McWeeny purification turns a scaled Hamiltonian into a density matrix by repeating $X \to 3X^2-2X^3$, at two matrix products per iteration. Here it is applied to a half-filled tight-binding ring of 200 sites, with the chemical potential at midgap. The gap $\Delta$ is narrowed while the interval enclosing the spectrum keeps its width $W$. To read such a plot, measure each branch from 0.5, not from its final value.

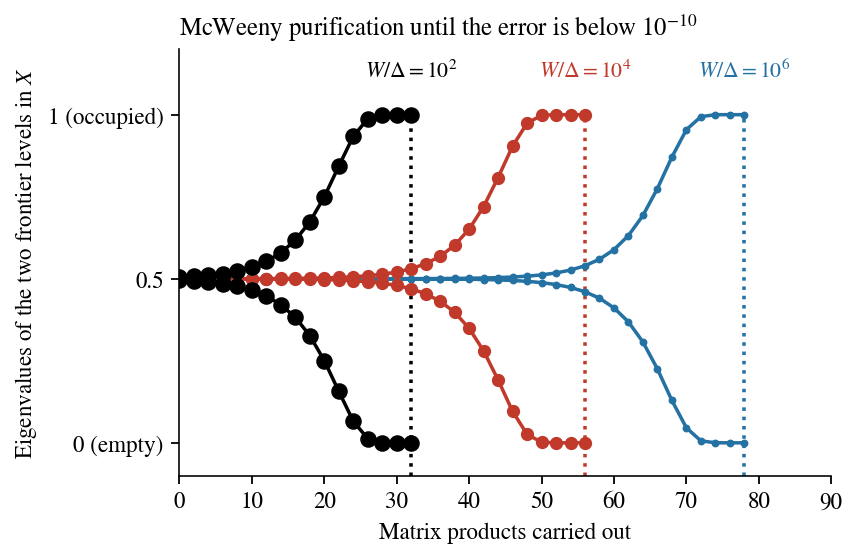

**1. Get the rate from one branch.** Find where the red dotted line cuts the upper blue branch, at about 0.54. Two markers later the branch is at about 0.59. Its distance from 0.5 has grown from 0.04 to 0.09, a factor of 2.25 in two iterations, or 1.5 in each. The map says the same: with $s=2x-1$ for an eigenvalue $x$, it reads $s'=(3s-s^3)/2$, so a small $s$ grows by $3/2$. The long flat stretch is therefore exponential growth, still too small to see.

**2. Get the scaling from the shift.** The three openings have nearly the same shape, displaced sideways. A gap 100 times narrower starts the pair 100 times closer together, and making up that factor costs

$$\delta M=\frac{2\ln 100}{\ln(3/2)}\approx 22.7$$

products. Compare this with the two spacings between neighbouring dotted lines. They lie on either side of it, because a run can end only after a whole iteration.

**3. Use it on a new case.** For $W/\Delta=10^8$, add $\delta M$ to the position of the blue dotted line: $78+22.7=100.7$. Since only even counts are possible, the run should end at one of the two neighbours, 100 or 102. Iterating the eigenvalues gives 100.

That count assumes exact eigenvectors. In double-precision matrix arithmetic, rounding also rotates the frontier pair, and purification does not undo a rotation. For this ring at $10^8$ the error stays near $5\times10^{-9}$, above the $10^{-10}$ target, yet an idempotency check still passes.